# Timing the cooling of an electron sheet

A thin sheet of electrons deep inside a GaAs crystal is heated to 100 mK, then left to cool into a lattice held at 20 mK. Sound waves carry the heat away through their electric fields. If the electrons screen those fields, theory gives a fifth-power loss; without screening, a cubic one. The curves follow from these two laws and a heat capacity proportional to $T_e$, with sound as the only way out for the heat.

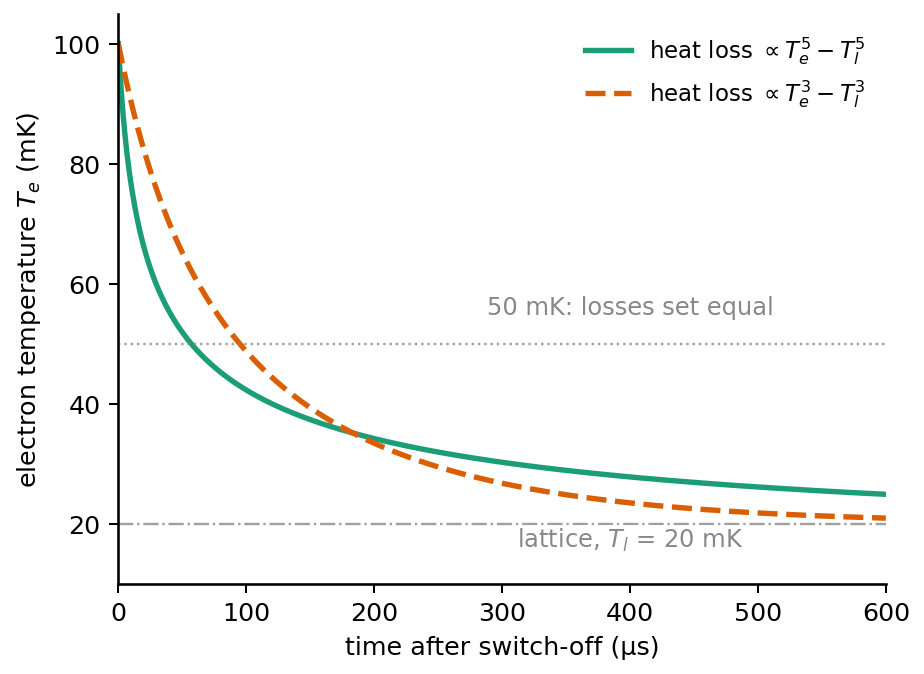

1. **The solid curve drops faster at first.** The losses are equal at 50 mK, so above that temperature the steeper power law removes more heat.

2. **On the dotted line, the slopes match.** Each curve crosses it at its own time, but a ruler laid along one fits the other when shifted sideways. Equal temperature means equal heat capacity, and here also equal loss.

3. **Later the curves cross, and the dashed one finishes closer to the lattice.** Below 50 mK the fifth-power loss is the weaker one, so the solid curve gives back its lead. A thermometer read only at the crossing could not tell the laws apart.

4. **The matching at 50 mK was a choice.** The cubic loss has been scaled down; its calculated unscreened strength is about 1500 times larger. If the strength is left free, changing it stretches or squeezes a curve along the time axis. One temperature reading during the cooling can then be fitted by either law. The test needs a quantity that stretching leaves alone.

5. **A ratio of two times is such a quantity.** Time the fall from 100 to 50 mK, then the fall from 50 to 30 mK. On the solid curve these take about 57 and 250 µs, a ratio of about 4.4. Read the same two intervals from the dashed curve: their ratio is only about 1.5. Neither the coupling strength nor the size of the heat capacity enters, as long as the capacity stays proportional to $T_e$.

**The measurement.** Heat the sheet to 100 mK, switch off, and record $T_e$ with a thermometer that responds well within 10 µs. Check that the lattice stays at 20 mK. A time ratio near 4.4 supports screening; one near 1.5 supports a cubic law. At its full calculated strength, the cubic loss would reach 50 mK in under 0.1 µs. If the fall is too fast to time, hold the sheet steady at 100 mK, then at 50 mK, and compare the heating powers. Their ratio is about 32 for the fifth-power law and 8.5 for the cubic, at any strength.

**The control.** Metal contacts must block heat, because even a partial leak could make a screened sheet look cubic. Repeat the test on a strip twice as long, with the same contacts. Sound cools each unit of area as before, but the leak per area at least halves. Trust the ratio only if the times, or the powers per area, stay the same.